## Appendix: The fixed-volume assumption in the core contribution to potential alignment

The core contribution to potential alignment has the compact form $q\sum_i n_i a_i/\Omega$ if the defect supercell and the bulk supercell have the same volume $\Omega$. This appendix drops that premise, derives the first correction in the volume change, and evaluates it for a silicon vacancy described by a norm-conserving and by a PAW model potential.

### Conventions

Potentials are potential energies of an electron. The charge number $q$ is positive when electrons are missing, and $n_i$ is the number of atoms of species $i$ added to the bulk cell, negative for atoms removed. An ion with valence charge $Z_i$ has the local potential $v_i(r)$, which approaches $-Z_ie^2/(4\pi\varepsilon_0 r)$ fast enough for the integral

$$a_i=\int\left[v_i(r)+\frac{Z_ie^2}{4\pi\varepsilon_0 r}\right]d^3r$$

to converge. The potential of the point ions, the electrons and, for $q\neq0$, the uniform neutralising background is given zero mean. The short-range remainders of the $v_i$ then give the cell the mean potential

$$\bar a_X=\frac{S_X}{\Omega_X},\qquad S_X=\sum_{i\in X}a_i ,$$

where the sum runs over all atoms of cell $X$, and $X$ is $D$ for the defect cell or $B$ for the bulk cell.

Two conventions are compared. Let $Z_{\rm tot}$ be the sum of the valence charges in the cell, so that it holds $Z_{\rm tot}-q$ electrons.

- **Convention I** keeps $\bar a_X$ in the potential. The total energy contains $(Z_{\rm tot}-q)\,\bar a_X$.
- **Convention II** sets the mean potential to zero. The total energy contains $Z_{\rm tot}\,\bar a_X$, whatever the charge.

The two total energies coincide for neutral cells. The eigenvalues of convention I lie higher by $\bar a_X$.

This last statement holds for both kinds of potential. In a norm-conserving calculation a constant $c$ adds $c$ times the identity to the Hamiltonian. In a PAW calculation the constant also acts on the compensation charges, so it adds $c\tilde S$, where $\tilde S$ is the overlap operator of the generalised problem $\tilde H\tilde\psi=\epsilon\tilde S\tilde\psi$. Each eigenvalue again moves by $c$. For PAW, $v_i$ denotes the local ionic potential of the smooth Hamiltonian.

### Where the assumption enters

Before alignment, the formation energy is

$$E_f=E_D(q)-E_B-\sum_i n_i\mu_i+q(\epsilon_V+E_F),$$

with the valence band maximum $\epsilon_V$ taken from the bulk cell and the Fermi energy $E_F$ measured from it. The chemical potentials $\mu_i$ come from neutral cells and are the same in both conventions. The charged-cell energy differs by $-q\bar a_D$ and the band-edge term by $+q\bar a_B$, so

$$E_f^{\rm I}-E_f^{\rm II}=-q(\bar a_D-\bar a_B).$$

The alignment term is $q\,\Delta V$, where $\Delta V$ is the potential far from the defect minus the corresponding bulk potential. Its two versions differ by

$$K=q(\bar a_D-\bar a_B),$$

and the sum $E_f+q\,\Delta V$ is independent of the convention. If the energies and the band edge are taken from convention I but $\Delta V$ is read from the zero-mean potentials of convention II, $K$ has to be added. In the opposite mixture it has to be subtracted.

No assumption about the volumes has been made so far. It enters in the next step. With $\Omega_D=\Omega_B=\Omega$ and $S_D=S_B+\sum_i n_ia_i$, the bulk sum cancels and

$$K_0=\frac{q}{\Omega}\sum_i n_ia_i .$$

The cancellation concerns $S_B$, which contains every atom of the crystal cell, whereas the surviving sum contains the few atoms added or removed. A small relative change of volume multiplies the large sum, and can therefore compete with $K_0$.

### The first correction

Let the bulk cell keep the volume $\Omega$ and let the defect cell have $\Omega_D=\Omega(1+\delta)$. The $a_i$ belong to the fixed ionic potentials and do not change with volume. Then

$$K=q\left[\frac{S_D}{\Omega(1+\delta)}-\frac{S_B}{\Omega}\right]
=K_0-\frac{qS_D}{\Omega}\,\frac{\delta}{1+\delta}.$$

To first order in $\delta$ the correction is

$$K_1=-\frac{qS_D}{\Omega}\,\delta .$$

The volume change may also alter $\Delta V$ physically, through the strain of the crystal far from the defect. That part is common to both conventions and does not enter $K$.

For a vacancy in an elemental crystal of $N$ atoms with atomic volume $\omega_0=\Omega/N$, the sums are $S_B=Na$ and $S_D=(N-1)a$. Let $v=N\delta$ be the change of cell volume in units of $\omega_0$. The full expression becomes

$$K=-\frac{qa}{\Omega}\,\frac{1+v}{1+v/N},$$

and the two leading parts are

$$K_0=-\frac{qa}{\Omega},\qquad K_1=-\frac{qa}{\Omega}\left(1-\frac1N\right)v .$$

Their ratio is $K_1/K_0=(1-1/N)\,v$. At fixed $v$ it tends to $v$ as $N$ grows, so both terms fall as $1/N$ and a larger supercell does not make the correction small relative to the core term. For $v=-1$ the cell has lost one atomic volume together with one atom. The density of atoms is then that of the bulk, and $K$ vanishes.

### Which volume to use

The volume of a charged cell must not be relaxed separately in each convention. The energy difference $-qS_D/\Omega_D$ depends on volume, and the pressures $P=-\partial E/\partial\Omega_D$ differ by

$$P^{\rm I}-P^{\rm II}=-\frac{qS_D}{\Omega_D^2}.$$

The two conventions would thus lead to two different relaxed volumes. For $q=0$ the energies agree at every volume, and so do the pressures. The volume is therefore taken from the neutral vacancy and held for the other charge states.

Let $P$ be the pressure of the neutral vacancy cell at volume $\Omega$, after relaxation of the ions. The stress is taken as hydrostatic, and the cell is taken to respond linearly with the bulk modulus $B$ of the perfect cubic crystal. Minimising the energy $-P\Omega\delta+\tfrac12B\Omega\delta^2$ gives

$$\delta=\frac{P}{B},\qquad B=\frac{C_{11}+2C_{12}}{3}.$$

### Size for the silicon vacancy

The compiled elastic constants of silicon, $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (listed by Oses, 2018), give $B=$ 97.8 GPa. The bulk supercell has $N=$ 216 atoms and an assumed cubic lattice parameter of 5.4 Å. With eight atoms per cubic cell, $\omega_0=$ 19.7 Å$^3$. The neutral vacancy cell is assigned an assumed tension of 0.15 GPa, which means $P<0$. The resulting volume change is $\delta=$ −0.00153, or $v=$ −0.331 atomic volumes.

Both ionic potentials are modelled by a Gaussian distribution of the valence charge $Z=4$,

$$v(r)=-\frac{Ze^2}{4\pi\varepsilon_0 r}\,{\rm erf}\!\left(\frac{r}{\sqrt2\,s}\right).$$

With $x=r/(\sqrt2\,s)$ and $\int_0^\infty x\,{\rm erfc}(x)\,dx=1/4$, the integral is

$$a=\frac{Ze^2}{\varepsilon_0}\int_0^\infty r\,{\rm erfc}\!\left(\frac{r}{\sqrt2\,s}\right)dr=\frac{Ze^2s^2}{2\varepsilon_0}.$$

The widths are assumed: $s=$ 0.3 Å for the norm-conserving model and $s=$ 0.5 Å for the PAW model. The difference between the two columns below follows from these widths, and is not a general difference between the two methods. The charge state is $q=+2$.

| Quantity | Norm-conserving model | PAW model |
|---|---|---|
| $a$ (eV Å$^3$) | 32.6 | 90.5 |
| Bulk mean $\bar a_B$ (eV) | 1.65 | 4.60 |
| Fixed-volume term $K_0$ (meV) | −15.3 | −42.6 |
| First correction $K_1$ (meV) | 5.05 | 14.0 |
| Full term $K$ (meV) | −10.3 | −28.5 |

The correction opposes the core term, because the cell under tension contracts. Its ratio to the core term is −0.330 in both columns, since $a$ cancels from $K_1/K_0$. The absolute correction is proportional to $a$, and hence to $s^2$.

The full term $K$ is plotted against the change of cell volume $v$ for both models, with $q=+2$, $N=$ 216 and the lattice parameter and widths $s$ held at the values above. Each curve takes the value $K_0$ at $v=0$, is smaller in magnitude at the volume set by the assumed tension, and passes through zero at $v=-1$.

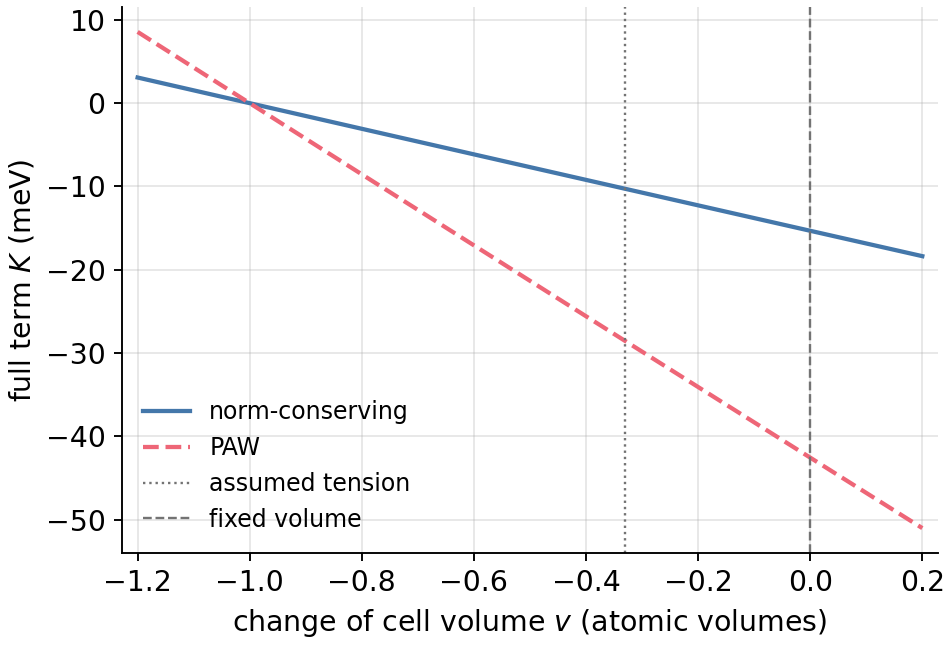

For a bulk cell of 512 atoms with the same $v$, the correction in the PAW model is 5.93 meV, while its ratio to the core term becomes −0.331.

The volume prescription also matters in this model. If the charged cell were relaxed separately in the two conventions, the linear response would give volumes differing by

$$\Omega_D^{\rm I}-\Omega_D^{\rm II}=-\frac{qS_D}{\Omega B},$$

with the pressure difference evaluated at $\Omega$. This amounts to −0.274 atomic volumes for the norm-conserving model and −0.761 for the PAW model.

### Consequence for transition levels

Suppose that the mixed convention with energies from I and potentials from II is used, and that $K_0$ is added in place of $K$. To first order in $\delta$, each formation energy is then in error by $-K_1=-q\kappa$, with

$$\kappa=-\frac{S_D\,\delta}{\Omega}.$$

The transition level between charge states $q_1$ and $q_2$, measured from the valence band maximum, is

$$\epsilon(q_1/q_2)=\frac{E_f(q_1)-E_f(q_2)}{q_2-q_1}\bigg|_{E_F=0}.$$

Its error is $+\kappa$ for every pair of charge states held at the same volume. The levels are too high by 2.53 meV in the norm-conserving model and by 7.01 meV in the PAW model. If the two calculations agreed in all other respects, their levels would appear to differ by 4.49 meV.

The discrepancy disappears when $K=q(S_D/\Omega_D-S_B/\Omega_B)$ is evaluated with the two actual volumes. Taking the bulk reference at the volume $\Omega_D$ instead restores the cancellation of $S_B$ and gives the core term $K_0/(1+\delta)$. The band edge then belongs to the strained crystal. Returning to the unstrained crystal requires the potential step between the two bulk cells, whose convention-dependent part is

$$q\left(\frac{S_B}{\Omega_D}-\frac{S_B}{\Omega}\right)=-\frac{qS_B}{\Omega}\,\frac{\delta}{1+\delta}.$$

Added to $K_0/(1+\delta)$, this step reproduces the full $K$.